Working notes: the asymmetric double gate, from the first integral to a film with a thin front oxide and a thick back oxide

Conventions. The undoped silicon film fills 0 < x < t, with the front interface at x = 0 and the back interface at x = t. Subscripts 1 and 2 mark values there. The potential is ψ(x) and the field is E = −dψ/dx, positive when it points from front to back. I write q > 0 for the elementary charge, ε for the permittivity of the film and φ = kT/q for the thermal voltage.

Premises. The problem is one-dimensional, the electron quasi-Fermi level is flat, and the electrons obey Boltzmann statistics. They are the sole charge in the film, and there is no charge in the oxides or at the interfaces. I set ψ = 0 where the electron density equals a reference value n₀, so n = n₀ exp(ψ/φ).

PROBLEM 1. Find a combination of field and density that is constant across the film.

Solution. The charge density is −qn, so Poisson's equation reads

d²ψ/dx² = qn/ε, or dE/dx = −qn/ε.

I multiply the first form by 2 dψ/dx. The left side becomes d(E²)/dx. On the right, the Boltzmann law gives dn/dx = (n/φ) dψ/dx, hence n dψ/dx = φ dn/dx. Therefore

d(E²)/dx = (2qφ/ε) dn/dx.

With qφ = kT, integration gives

E² − (2kT/ε) n = α.

The constant α has the unit of a squared field and may have either sign. Since n > 0, the field falls strictly from front to back, so E₁ > E₂.

PROBLEM 2. Solve for E(x) and n(x) when α < 0.

Solution. I eliminate n from Poisson's equation with the first integral:

dE/dx = −(E² − α)/(2φ).

This first-order equation contains the field alone. I put α = −β² with β > 0 and separate variables:

dE/(E² + β²) = −dx/(2φ).

The left side integrates to −(1/β) arccot(E/β). With an integration constant x₀ and k = β/(2φ),

E = 2φk cot[k(x + x₀)], k = q√|α|/(2kT).

The density follows from n = (ε/2kT)(E² + β²) and cot² + 1 = 1/sin²:

n = (2εkT/q²) k² / sin²[k(x + x₀)].

The density is finite in the film, so the sine has no zero there. I choose x₀ such that k(x + x₀) stays between 0 and π. It follows that 0 < kt < π.

PROBLEM 3. Do the same for α > 0 and for α = 0.

Solution. For α = β² > 0, a positive density requires E² > β². The field then cannot pass through zero and keeps one sign in the whole film. Separation gives

dE/(E² − β²) = −dx/(2φ),

and for |E| > β the left side integrates to −(1/β) arcoth(E/β). With the same definition of k,

E = 2φk coth[k(x + x₀)],
n = (2εkT/q²) k² / sinh²[k(x + x₀)].

Here x + x₀ has the sign of E.

For α = 0 the equation is dE/dx = −E²/(2φ), with the solution

E = 2φ/(x + x₀), n = (2εkT/q²)/(x + x₀)².

Both branches tend to these expressions when k → 0 at fixed x + x₀, because sin(u)/u and sinh(u)/u tend to 1 as u → 0.

PROBLEM 4. The two interface fields E₁ > E₂ are known. Which branch describes the film?

Solution. I write κ = kt and E* = 2φ/t. On the trigonometric branch E₁ = E*κ cot a and E₂ = E*κ cot(a + κ), where a = kx₀. The addition theorem for the cotangent eliminates a:

E₁E₂ = E*(E₁ − E₂) κ cot κ − E*²κ².

The derivative of κ cot κ is (½ sin 2κ − κ)/sin²κ, which is negative for 0 < κ < π. The function starts from 1 at κ → 0, so it stays below 1. Hence

trigonometric: E₁E₂ < E*(E₁ − E₂).

On the hyperbolic branch the same elimination gives

E₁E₂ = E*(E₁ − E₂) κ coth κ + E*²κ².

Now κ coth κ has the derivative (½ sinh 2κ − κ)/sinh²κ > 0 and exceeds 1. Hence

hyperbolic: E₁E₂ > E*(E₁ − E₂).

For α = 0, the reciprocal fields are 1/E₁ = x₀/(2φ) and 1/E₂ = (t + x₀)/(2φ). Their difference yields the border:

1/E₂ − 1/E₁ = t/(2φ) = qt/(2kT).

For fields of equal sign I can divide the two inequalities by E₁E₂ > 0. The film is trigonometric when 1/E₂ − 1/E₁ is larger than qt/(2kT), and hyperbolic when it is smaller. If the fields have opposite signs or one of them vanishes, then E₁E₂ ≤ 0 < E*(E₁ − E₂), and the film is trigonometric.

PROBLEM 5. Connect the film to its gates. With the back gate held fixed, in which order do the branches appear as the front gate voltage rises?

Solution. Let U₁ and U₂ be the gate voltages after subtraction of their flat-band offsets, on the same scale as ψ. The oxides have thicknesses t₁ and t₂ and permittivity εₒₓ. Continuity of the displacement at the interfaces gives

U₁ = ψ₁ + r₁E₁, U₂ = ψ₂ − r₂E₂, with rᵢ = εtᵢ/εₒₓ.

I hold the back gate at U₂ = 0, so ψ₂ = r₂E₂, and I consider states with E₂ > 0.

First step: ψ₂ rises with U₁. I compare two states A and B with ψ₂ larger in A. The back condition makes E₂ larger in A as well. Going from the back towards the front, the difference ψA − ψB grows at the rate EA − EB, and EA − EB grows at the rate (q/ε)(nA − nB). Both differences start positive. While ψA exceeds ψB, nA exceeds nB, so both differences keep growing. State A therefore has the larger ψ₁, the larger E₁ and the larger U₁.

Second step: the sign of α can be read at the back interface. I define two lengths,

y = 2φ/E₂ and L = √(2εφ/(qn₀)).

Then ψ₂/φ = 2r₂/y, and the first integral at x = t becomes

α = 4φ² [1/y² − exp(2r₂/y)/L²].

Thus α has the sign of

G(y) = ln(L/y) − r₂/y.

The derivative is G′ = (r₂ − y)/y², so G rises up to y = r₂ and falls beyond it. If ln(L/r₂) > 1, the maximum is positive and G has two zeros, yₐ < r₂ < y_b. The film is hyperbolic for yₐ < y < y_b and trigonometric for y < yₐ and for y > y_b.

A rising U₁ raises E₂ and lowers y. When both zeros exceed t, the order is trigonometric, hyperbolic, trigonometric. At each border α = 0 and x₀ = y − t, so the front gate voltage there is explicit:

U₁ = 2φ ln(L/x₀) + 2φr₁/x₀.

Third step: the upper border needs a thin film. On the trigonometric branch with positive fields, Problem 4 gives y > t + 2φ/E₁ > t. At α = 0, y = t + x₀ > t. A film with t ≥ yₐ therefore never reaches the upper border, whatever the front voltage. The length yₐ depends on the back stack, n₀, ε and T, but not on the front oxide.

PROBLEM 6. Locate the borders for a silicon film of 7 nm with a front oxide of 1 nm and a back oxide of 25 nm at 300 K, with U₂ = 0.

Solution. For silicon I take the relative permittivity 11.7 (compiled value, Ioffe Institute, 300 K). The oxide is a model dielectric with an assumed relative permittivity of 3.9. The reference density is an assumed n₀ = 10¹⁰ cm⁻³. The voltages below belong to this model.

The derived quantities are:

φ = 25.9 mV
r₁ = 3.00 nm, r₂ = 75.0 nm
L = 57.8 µm

The condition ln(L/r₂) > 1 holds, since the left side is 6.65. The zeros of G are

yₐ = 8.50 nm and y_b = 57.7 µm.

Both exceed the film thickness, so both borders exist. The lower one lies at U₁ = 0.0761 mV. At the upper one I find:

x₀ = yₐ − t = 1.50 nm
E₁ = 3.45 × 10⁵ V/cm, E₂ = 6.08 × 10⁴ V/cm
ψ₁ = 0.546 V, ψ₂ = 0.456 V
U₁ = 0.650 V

Between the two border voltages this film needs the sinh form. Above the upper one it needs the sine form. With the same back stack, a film of thickness yₐ or more would not return to the sine form at any higher front voltage.

The third step of Problem 5, that the upper border needs a thin film, is illustrated by the film thickness at this border against U₁, for front oxides of 0.5 nm, 1 nm and 2 nm, with the back oxide held at 25 nm, U₂ = 0 and T = 300 K. Below each curve the film needs the sine form, and above it the sinh form. A thicker front oxide moves the border to higher voltage, but all three curves approach the same limit yₐ = 8.50 nm from below.

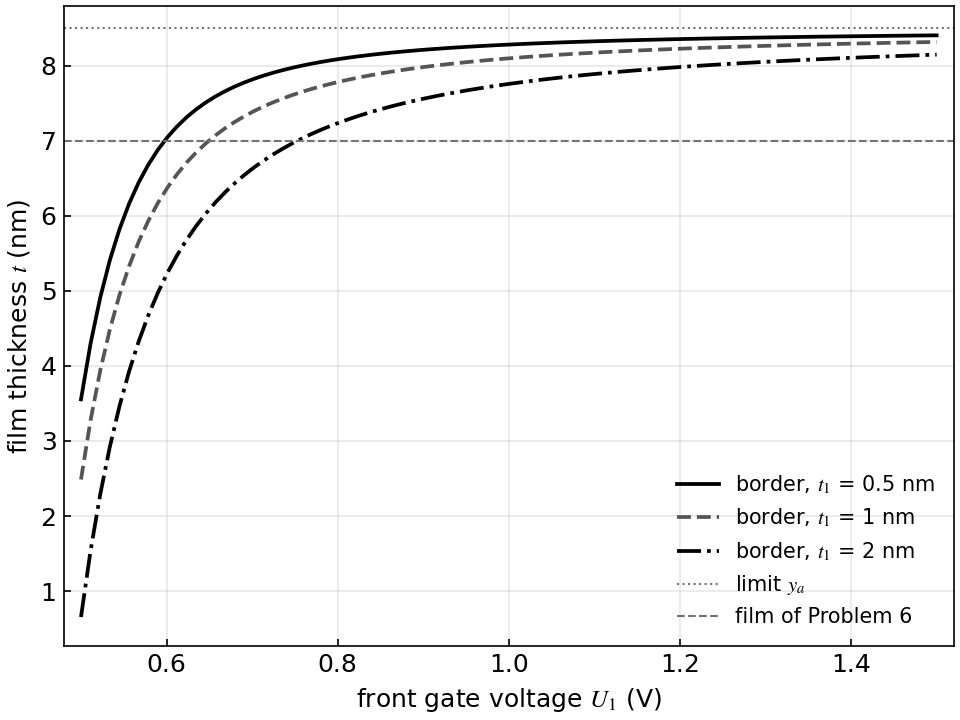

PROBLEM 7. Give the complete state of this film at U₁ = 0.5 V and at U₁ = 1.0 V.

Solution. The first voltage lies between the borders and the second above both, so I know each branch before I solve. I use ψ₂ as the single unknown. A trial value fixes, in this order,

E₂ = ψ₂/r₂,
n₂ = n₀ exp(ψ₂/φ),
α = E₂² − (2kT/ε)n₂,
k = √|α|/(2φ).

The back field then fixes the phase. On the hyperbolic branch

k(t + x₀) = artanh(2φk/E₂),

and on the trigonometric branch artanh is replaced by arctan. With x₀ known, the formulas of Problems 2 and 3 give E₁ and n₁ at x = 0. Next, ψ₁ = φ ln(n₁/n₀), and the trial front voltage is ψ₁ + r₁E₁. I adjust ψ₂ until this equals the prescribed U₁. By the first step of Problem 5 the solution is unique.

Gauss's law gives the electron sheet density

N = ∫ n dx = ε(E₁ − E₂)/q.

State at U₁ = 0.5 V, hyperbolic:

ψ₁ = 0.472 V, ψ₂ = 0.423 V
E₁ = 9.42 × 10⁴ V/cm, E₂ = 5.64 × 10⁴ V/cm
1/k = 11.1 nm, x₀ = 6.01 nm
N = 2.45 × 10¹¹ cm⁻²

State at U₁ = 1.0 V, trigonometric:

ψ₁ = 0.614 V, ψ₂ = 0.466 V
E₁ = 1.29 × 10⁶ V/cm, E₂ = 6.22 × 10⁴ V/cm
1/k = 13.0 nm, x₀ = 0.402 nm
N = 7.92 × 10¹² cm⁻²

I check the branches with the interface fields. The border value is qt/(2kT) = 0.135 µm/V. The difference 1/E₂ − 1/E₁ is 0.0712 µm/V in the first state, which is smaller, and 0.153 µm/V in the second, which is larger. Both agree with the branches used.

A second check avoids the sine and sinh formulas. Since dx = −dψ/E, the film thickness must equal the integral of dψ/E from ψ₂ to ψ₁, with E = √(α + 2kTn/ε) taken from the first integral. Numerical integration returns t for both states.

The second state also shows what the sine form does not imply. Its field would vanish where k(x + x₀) = π/2, at x = 20.1 nm. This point lies beyond the back interface, so the film contains no potential minimum. The sign of α is set by the balance between E² and 2kTn/ε, and a field that keeps its sign throughout the film is compatible with either branch.